# Dirty-boson scaling at a gated oxide interface: limits and crossovers

## The model and its scales

I model a gated LaAlO$_3$/SrTiO$_3$ interface as a disordered two-dimensional film of pairs with charge magnitude $q=2e$. The pairs stay bound at every energy used here. A uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ surrounds the film, and a metal gate plane lies at distance $D$.

The tuning parameter is $\delta=(V_g-V_c)/V_c$, positive on the superconducting side. Near the continuous transition I write
$$\xi=\xi_0|\delta|^{-\nu},\qquad \xi_\tau\propto\xi^z,\qquad E_\xi=\hbar/\xi_\tau .$$

My assumed parameters are $\varepsilon_r=$ 1000, $D=$ 500 nm, $\xi_0=$ 10 nm, $\nu=$ 1.2 and $V_c=$ 5 V. All numbers below belong to this model.

## Stiffness and compressibility

For a phase twist $\phi(\mathbf r,\tau)$ in imaginary time, the energy density in $d$ dimensions is
$$\tfrac12\rho_s(\nabla\phi)^2+\tfrac12\kappa\hbar^2(\partial_\tau\phi)^2,\qquad \kappa=\partial n/\partial\mu .$$
I assume hyperscaling: a twist of order one across a correlation volume $\xi^d\xi_\tau$ costs an action of order $\hbar$. I also assume that this governs the full $\kappa$. Then
$$\rho_s\sim\frac{\hbar\,\xi^{2-d}}{\xi_\tau}\sim\delta^{\nu(d+z-2)},\qquad
\kappa\sim\frac{\xi_\tau}{\hbar\,\xi^{d}}\sim|\delta|^{\nu(d-z)} .$$
If $\kappa$ is finite and nonzero at the transition, $z=d$. If instead a $1/r$ repulsion fixes $E_\xi\propto q^2/(4\pi\varepsilon\xi)$, with a finite nonzero ratio at the transition, $z=1$.

## Which $z$? The gate decides

The image charge in the gate gives the pair interaction
$$V(r)=\frac{q^2}{4\pi\varepsilon}\left[\frac1r-\frac1{\sqrt{r^2+4D^2}}\right],\qquad
V(k)=\frac{q^2}{2\varepsilon k}\left(1-e^{-2kD}\right).$$
Expanding the bracket in both directions:

- For $r\ll D$ it is $\dfrac1r-\dfrac1{2D}+\dfrac{r^2}{16D^3}+\dots$
- For $r\gg D$ it is $\dfrac{2D^2}{r^3}\left(1-\dfrac{3D^2}{r^2}+\dots\right)$.

In $k$ space the limits are $q^2/(2\varepsilon k)$ and $(q^2D/\varepsilon)(1-kD+\dots)$. Their leading terms meet at $k=1/(2D)$, so I place the crossover at length $2D$.

To see what this does to $\kappa$, let $\kappa_0$ be the response to the total potential, and suppose it tends to a nonzero constant at small $k$. Then $1/\kappa=1/\kappa_0+V(k)$. Without the gate,
$$\kappa=\frac{2\varepsilon k}{q^2}\left(1-\frac{2\varepsilon k}{q^2\kappa_0}+\dots\right).$$
At $k=1/\xi$ the leading term is proportional to $\xi^{-1}$, which agrees with $d-z=1$. With the gate, $1/\kappa\to1/\kappa_0+q^2D/\varepsilon$ stays finite, and the compressibility argument gives $z=2$.

I therefore use $z=1$ below $2D$ and $z=2$ above it. I assume a Coulomb prefactor of 1, continuity at $2D$, and the same $\nu$ in both regimes:
$$E_L=\frac{q^2}{4\pi\varepsilon L}\ (L<2D),\qquad E_L=\frac{q^2}{8\pi\varepsilon D}\left(\frac{2D}{L}\right)^2\ (L>2D).$$

## Dimensional analysis of the resistance

The thermal length $L_T$ solves $E_{L_T}=k_BT$. Conductivity has the dimension of $q^2/h$ times length$^{2-d}$, so in $d=2$ no length remains in the prefactor. With $\xi_0/L_T\to0$, the sheet resistance depends on $L_T/\xi$, $L_T/(2D)$ and the sign of $\delta$. Within one regime of $z$,
$$R=R_c\,f(x),\qquad x=\delta\left(\frac{T_z}{T}\right)^{1/(\nu z)},\qquad f(0)=1,$$
where $T_z$ is a constant temperature scale. For $z=1$ I take $k_BT_1=q^2/(4\pi\varepsilon\xi_0)$, so that $|x|^\nu=L_T/\xi$. Under the hyperscaling premise, $R_c$ is a number of the universality class times $h/q^2$. The two regimes may have different $R_c$.

**Self-dual value.** Let the Hall response vanish and write the pair conductivity as $s\,q^2/h$. A vortex crossing a square film gains work $hI/q$ from the current $I$. With dimensionless vortex conductivity $s_v$, the crossing rate is $s_vI/q$. Each crossing slips the phase by $2\pi$, so the voltage is $h/q$ times the rate:
$$R=s_v\frac{h}{q^2}=\frac1s\frac{h}{q^2}\quad\Rightarrow\quad s\,s_v=1 .$$
If the critical point is self-dual, $s=s_v=1$ and $R_c=h/(4e^2)=$ 6453 Ω.

## Small $|x|$: the critical fan

At fixed $T>0$ I take $R$ to be analytic in $\delta$ near zero:
$$R=R_c\left(1-a x+O(x^2)\right),\qquad \left.\frac{\partial R}{\partial\delta}\right|_0=-aR_c\left(\frac{T_z}{T}\right)^{1/(\nu z)} .$$
Halving $T$ multiplies the slope by 1.78 for $z=1$ and by 1.33 for $z=2$. The fan ends near $\xi=L_T$, that is, at $|\delta|=\delta_*=(\xi_0/L_T)^{1/\nu}$.

## Large positive $x$: the superconductor

A free vortex in a film of size $L$ with core size $r_0$ costs $\pi\rho_s\ln(L/r_0)$ and gains entropy $2k_B\ln(L/r_0)$. I neglect magnetic screening. The balance gives the Berezinskii–Kosterlitz–Thouless condition
$$k_BT_{\rm BKT}=\tfrac{\pi}{2}\rho_s(T_{\rm BKT}) .$$
In $d=2$, $\rho_s(0)=A E_\xi$, so $T_{\rm BKT}\propto\delta^{\nu z}$, which is a fixed value of $x$. If $\rho_s$ does not rise with $T$, then $k_BT_{\rm BKT}\le\pi AE_\xi/2$. Below $T_{\rm BKT}$ the linear resistance vanishes.

## Large negative $x$: the insulator

**Coulomb hopping.** I take localised pairs with localisation length $\xi$ and a hop energy $V(r)$. The exponent to minimise without the gate is $2r/\xi+L_T/r$, with $L_T=q^2/(4\pi\varepsilon k_BT)$ throughout this paragraph. The minimum lies at $r_h=\sqrt{\xi L_T/2}$. Putting the small-$r$ gate terms in at this point gives
$$\ln\frac{R}{R_c}\simeq\sqrt{\frac{8L_T}{\xi}}-\frac{L_T}{2D}+\frac{L_T^2\,\xi}{32D^3},$$
with the prefactor of the exponential assumed to be $R_c$. The first term equals $\sqrt8\,|x|^{\nu/2}$, as $z=1$ scaling requires. The gate lowers the resistance through a term proportional to $1/T$.

Two crossovers bound this law. The hop exceeds $\xi$ when $L_T>2\xi$. It reaches $2D$ at
$$k_BT_h=\frac{q^2\xi}{32\pi\varepsilon D^2}.$$

**Screened hopping.** For hops beyond $2D$, let the density of states $g$ per area and energy be a nonzero constant. The exponent $2r/\xi+1/(\pi g r^2k_BT)$ has its minimum value
$$3\left(\frac{1}{\pi g\,\xi^2k_BT}\right)^{1/3}.$$
If $g$ stays finite at the transition, the characteristic temperature scales as $\xi^{-2}$, which is the $z=2$ form.

These finite resistances also limit the duality. An exchange rule $f(x)f(-x)=1$ would need infinite $f(-x)$ wherever $f(x)=0$. I therefore impose self-duality at $x=0$ alone.

## Numbers for the model interface

The $z=1$ fan lies between $T_D=q^2/(8\pi\varepsilon Dk_B)$, where $L_T=2D$, and $T_1$, where $L_T=\xi_0$. Their ratio is $T_1/T_D=2D/\xi_0$.

With the gate, the critical fan is wider below $T_D$ than it would be if $z=1$ held throughout, while above $T_D$ the two half-widths coincide. The plot shows $\delta_*$ against temperature for both cases, with $\varepsilon_r=$ 1000, $\xi_0=$ 10 nm and $\nu=$ 1.2 held fixed and the gate at $D=$ 500 nm. On cooling through $T_D$, the gated curve becomes less steep as $z$ changes from 1 to 2.

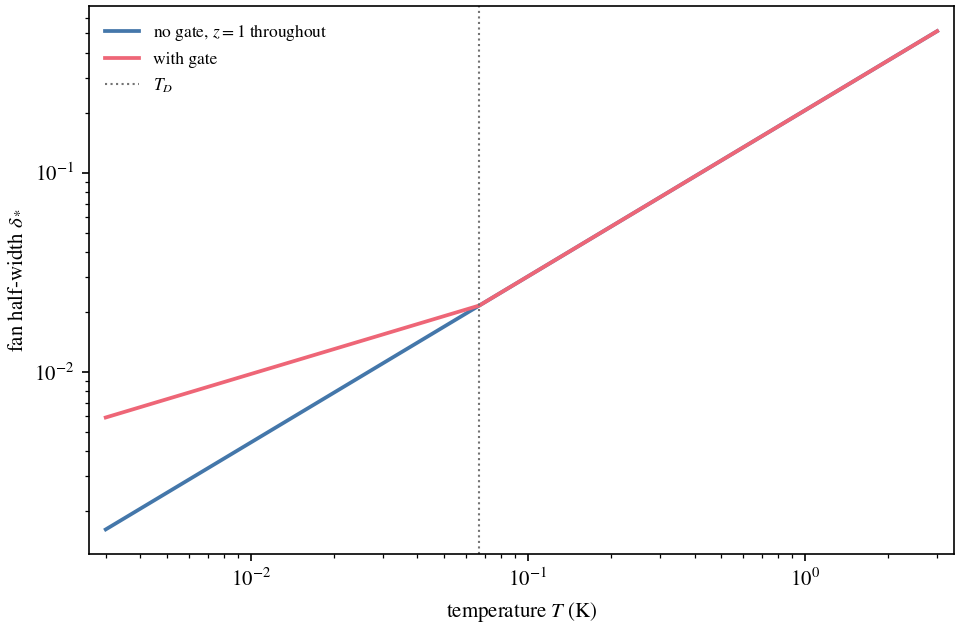

| Quantity | Value |
|---|---|
| Upper limit $T_1$ | 6.68 K |
| Gate crossover $T_D$ | 0.0668 K |
| $\lvert\delta\rvert$ at which $\xi=2D$ | 0.0215 |
| $L_T$ at 0.3 K ($z=1$) | 223 nm |
| Fan half-width $\delta_*$ at 0.3 K | 0.0753 |
| The same in gate voltage | 0.376 V |
| $L_T$ at 0.03 K ($z=2$) | 1490 nm |
| Fan half-width $\delta_*$ at 0.03 K | 0.0154 |

**Insulating side.** At $\delta=-$0.2 and 0.3 K, $\xi=$ 69.0 nm and $r_h=$ 87.7 nm, so $\xi<r_h<2D$. The three terms of the hopping exponent are 5.08, $-$0.223 and 8.6 × 10⁻⁴. With the self-dual $R_c$, they give $R=$ 8.34 × 10⁵ Ω. Here $T_h=$ 0.00231 K lies below $T_D$: the thermal length $L_T$ reaches $2D$ at a higher temperature than the hop length $r_h$ does.

**Superconducting side.** At $\delta=+$0.2, an assumed amplitude $A=$ 0.1 gives $T_{\rm BKT}\le$ 0.152 K.